\section*{Characters of $D^j$ and the $l=2$ and $l=3$ shells of a C$_{60}$ cage}

How do the $l=2$ and $l=3$ levels of an electron on a sphere respond when sixty attractive sites are placed on it, moved, or made unequal? Answer each prediction before reading on.

\subsection*{The character and its orthogonality}

Rotations are active, angular momentum is in units of $\hbar$, and $D^j(\alpha,\beta,\gamma)=e^{-i\alpha J_z}e^{-i\beta J_y}e^{-i\gamma J_z}$. The character $\chi^j$ is the trace of $D^j$.

\textbf{Predict.} Can $\chi^j$ depend on the rotation axis?

Rotations through the same angle $\omega$ about different axes are conjugate, and conjugation preserves the trace. We may therefore choose the $z$ axis and sum a geometric series:
\begin{equation}
\chi^j(\omega)=\sum_{m=-j}^{j}e^{-im\omega}=\frac{\sin[(2j+1)\omega/2]}{\sin(\omega/2)}.
\label{chi}
\end{equation}
For $j=1/2$ this is $2\cos(\omega/2)$, while the diagonal elements of $D^{1/2}$ are $e^{\mp i(\alpha+\gamma)/2}\cos(\beta/2)$. Hence
\begin{equation}
\cos\frac{\omega}{2}=\cos\frac{\beta}{2}\,\cos\frac{\alpha+\gamma}{2},\qquad 0\le\omega\le2\pi.
\end{equation}
From here on $j$ is an integer. Then $\chi^j(2\pi-\omega)=\chi^j(\omega)$, and the classes are labelled by $0\le\omega\le\pi$.

\textbf{Predict.} In an average over all rotations, do all angles weigh equally?

The spin-$1/2$ matrices correspond to points $(\cos(\omega/2),\,\mathbf u\sin(\omega/2))$ of the unit sphere in four dimensions, where $\mathbf u$ is the rotation axis. Group multiplication turns this sphere rigidly, so its surface measure is the invariant one. At fixed $\omega$ the points form a two-sphere of radius $\sin(\omega/2)$, which gives the normalized class weight $(2/\pi)\sin^2(\omega/2)$ on $[0,\pi]$. This weight cancels the denominators from \eqref{chi}:
\begin{equation}
\frac{2}{\pi}\int_0^\pi\chi^j\chi^{j'}\sin^2\frac{\omega}{2}\,d\omega
=\frac1\pi\int_0^\pi\bigl[\cos(j-j')\omega-\cos(j+j'+1)\omega\bigr]d\omega=\delta_{jj'}.
\label{orth}
\end{equation}

For a finite group of $g$ rotations $R$, a sum replaces the integral. By the orthogonality of its irreducible characters $\chi_\Gamma$, the representation $\Gamma$ occurs $n_\Gamma$ times in $D^l$, with
\begin{equation}
n_\Gamma=\frac1g\sum_R\chi_\Gamma^*(R)\,\chi^l(\omega_R),\qquad
N_l\equiv\frac1g\sum_R\bigl[\chi^l(\omega_R)\bigr]^2=\sum_\Gamma n_\Gamma^2.
\label{red}
\end{equation}
On the free sphere, \eqref{orth} gives $N_l=1$; a larger value means that the shell can split. By Schur's lemma, an invariant perturbation shifts equally all states of a representation that occurs once. Inversion multiplies the whole shell by $(-1)^l$ and supplies the label g or u.

\subsection*{The model cage}

Take an icosahedron with unit vertex vectors and edge $L$. For each of the 60 ordered pairs of neighbouring vertices $\mathbf a,\mathbf b$, place a site in the direction $\mathbf n_k$ of $(1-t)\mathbf a+t\mathbf b$. Before projection onto the sphere, pentagon bonds have length $tL$ and bonds between hexagons $(1-2t)L$. The ratio of the latter to the former is $\rho$, so $t=1/(2+\rho)$. We start with equal bonds, $t=1/3$.

A spinless electron on the sphere feels
\begin{equation}
V(\mathbf n)=\frac{4\pi U}{60}\sum_{k=1}^{60}\delta(\mathbf n-\mathbf n_k),
\end{equation}
with the assumed strength $U=-1$ eV. All energies below are first-order shifts of this model, that is, eigenvalues of $V$ within one shell. Since $\sum_m|Y_{lm}|^2=(2l+1)/4\pi$, the mean shift of each shell is $U$.

The table lists the classes of the icosahedral rotation group, the values of \eqref{chi}, and the irreducible characters $T_2$ and $G$, with $\tau=(1+\sqrt5)/2$.
\begin{center}
\begin{tabular}{lccccc}
$\omega$ & $0$ & $2\pi/5$ & $4\pi/5$ & $2\pi/3$ & $\pi$\\
rotations & 1 & 12 & 12 & 20 & 15\\
\hline
$\chi^2$ & $5$ & $0$ & $0$ & $-1$ & $1$\\
$\chi^3$ & $7$ & $-\tau$ & $\tau-1$ & $1$ & $-1$\\
$T_2$ & $3$ & $1-\tau$ & $\tau$ & $0$ & $-1$\\
$G$ & $4$ & $-1$ & $-1$ & $1$ & $0$
\end{tabular}
\end{center}

\subsection*{Change 1: switch on the cage}

\textbf{Predict.} Which way does the $l=2$ shell move, and does it split?

\emph{Reasoning.} The sites attract, so the shell moves down, by $|U|$ on average. The icosahedral group has irreducible representations of dimensions 1, 3, 3, 4 and 5, so five states may stay together.

\emph{Calculation.} Equation \eqref{red} gives
\begin{equation}
N_2=\frac{25+20+15}{60}=1.
\end{equation}
The shell remains irreducible and is called $H_g$. All five states shift by $-1$ eV, whatever the value of $t$.

\subsection*{Change 2: raise $l$ from 2 to 3}

\textbf{Predict.} Into how many levels can the shell split, and which lies lowest?

\emph{Reasoning.} Seven states exceed the largest dimension, so the representation must reduce. Indeed
\begin{equation}
N_3=\frac{49+12\tau^2+12(\tau-1)^2+20+15}{60}=2,
\end{equation}
and the table shows $\chi^3=\chi_{T_2}+\chi_G$. The levels are $T_{2u}$ and $G_u$. With $\Delta=E_T-E_G$, the fixed mean requires
\begin{equation}
E_T=U+\tfrac47\Delta,\qquad E_G=U-\tfrac37\Delta.
\label{levels}
\end{equation}

For the sign, put $z$ along a fivefold axis. Averaging a character over the five rotations about it counts the invariant states: $[3+2(1-\tau)+2\tau]/5=1$ for $T_2$ and $(4-4)/5=0$ for $G$. Thus $Y_{30}$ belongs to $T_{2u}$. The $G_u$ orbitals consist of $m\ne0$ functions and vanish on this axis, and likewise on every fivefold axis.

At $t=0$ all sites lie on these axes, so $E_G=0$ and $\Delta=7U/3$. This is the largest possible $\Delta/U$, because an attractive potential cannot make $E_G$ positive. Unless moving the sites to $t=1/3$ reverses the order, we expect $T_{2u}$ below $G_u$, with a gap smaller than $7|U|/3$.

\emph{Calculation.} The vertices have heights $\pm1$ and $\pm c$, with $c=1/\sqrt5$, and neighbours obey $\mathbf a\cdot\mathbf b=c$. The sites therefore lie at heights $\pm z_i$, where
\begin{equation}
z_1=\frac{1-t+tc}{s},\quad z_2=\frac{(1-t)c+t}{s},\quad z_3=\frac cs,\quad z_4=\frac{(1-2t)c}{s},
\end{equation}
and $s^2=1-2t(1-t)(1-c)$. Counting both signs, these heights hold 10, 10, 20 and 20 sites. Evaluate $E_T=\langle Y_{30}|V|Y_{30}\rangle$ with $Y_{30}=\sqrt{7/4\pi}\,P_3(z)$ and $P_3=(5z^3-3z)/2$. Then \eqref{levels} gives $\Delta=Uf(t)$, with
\begin{equation}
f(t)=\frac74\left\{\frac76\Bigl[P_3(z_1)^2+P_3(z_2)^2+2P_3(z_3)^2+2P_3(z_4)^2\Bigr]-1\right\}.
\label{f}
\end{equation}
For equal bonds $f=0.184$ and $\Delta=-184$ meV, so $E_T=-1.105$ eV and $E_G=-0.921$ eV. The triplet is lower, and the gap is less than a tenth of its value at $t=0$.

\subsection*{Change 3: shorten the bonds between hexagons}

\textbf{Predict.} Lower $\rho$ from 1 to $0.95$ on the same sphere. Does the $l=3$ gap open or close, and by how much?

\emph{Reasoning.} The symmetry is unchanged, so $N_2$ and $N_3$ are too. But $t$ grows by $\delta t=0.00565$, which moves the sites farther from the fivefold axes, where they favoured $T_{2u}$ most. The gap should close. The chord of $f$ between $t=0$ and $t=1/3$ gives the estimate
\begin{equation}
\delta\Delta\approx3U\left[f(1/3)-\tfrac73\right]\delta t=36\ \mathrm{meV}.
\end{equation}

\emph{Calculation.} Equation \eqref{f} gives $\Delta=-131$ meV, a change of $+53$ meV. The estimate has the right sign but is too small; the gap shrinks by 29 percent.

Further shortening takes $f$ through zero at $\rho=0.830$. At $\rho=0.8$ the order is reversed, with $\Delta=+33$ meV. At the crossing $N_3$ is still 2: the characters permit a splitting without forcing one.

The bond ratio $\rho$ is varied in the plot, which shows the shifts $E_T$ and $E_G$ in units of $|U|$ for sixty equal attractive sites on the same sphere. The two $l=3$ levels cross at $\rho=0.830$, with $T_{2u}$ lower above this ratio and $G_u$ lower below it. Their weighted mean stays at $U$, which is also the shift of the unsplit $H_g$ level for every $\rho$.

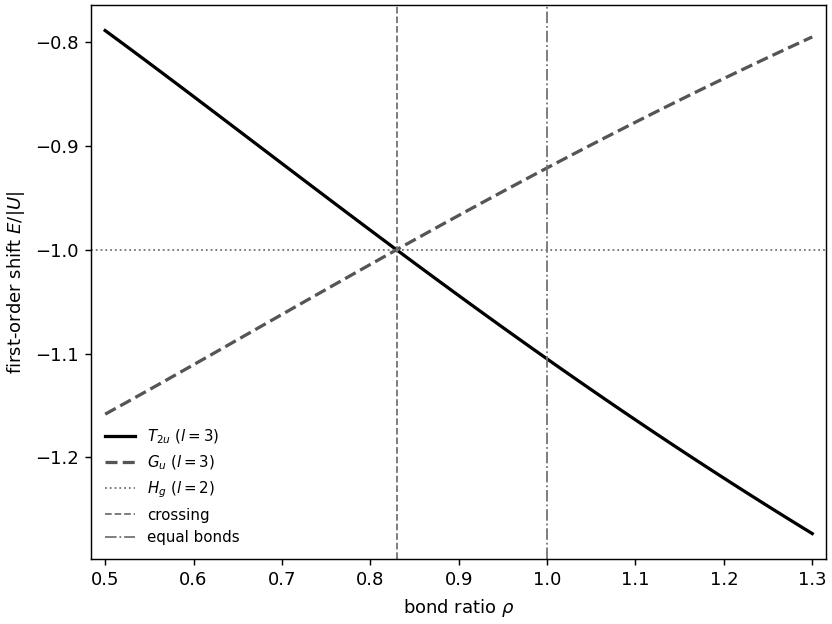

\subsection*{Change 4: strengthen two opposite pentagons}

\textbf{Predict.} Return to equal bonds and multiply the strength of the ten sites at $\pm z_1$ by $1+\epsilon$, with $\epsilon=0.1$. What happens to $H_g$?

\emph{Reasoning.} Ten rotations survive: five about $z$ and five half-turns perpendicular to it. They form the group $D_5$, for which
\begin{equation}
N_2=\frac{25+4\cdot0+5\cdot1}{10}=3.
\end{equation}
As a sum of squares this is $1+1+1$, so we expect three levels. One sixth of the sites gain strength, so the mean additional shift is $\epsilon U/6=-16.7$ meV. Every level should fall, and $m=0$, which peaks at the poles, should fall most.

\emph{Calculation.} A regular pentagon about $z$ couples states whose $m$ differ by a multiple of 5. For $l=2$ the perturbation is therefore diagonal, with $\delta E_{|m|}=(2\pi/3)\,\epsilon U\,|Y_{2m}|^2$ evaluated at height $z_1=0.939$:
\begin{equation}
\begin{aligned}
\delta E_0&=\tfrac{5}{24}\,\epsilon U\,(3z_1^2-1)^2=-56.5\ \mathrm{meV},\\
\delta E_1&=\tfrac54\,\epsilon U\,z_1^2(1-z_1^2)=-13.0\ \mathrm{meV},\\
\delta E_2&=\tfrac5{16}\,\epsilon U\,(1-z_1^2)^2=-0.434\ \mathrm{meV}.
\end{aligned}
\end{equation}
The quintet splits into a singlet, which lies lowest, and two doublets. Their weighted mean $(\delta E_0+2\delta E_1+2\delta E_2)/5$ equals $\epsilon U/6$, as predicted. All three shifts are linear in $\epsilon$, so weakening the two pentagons reverses their order.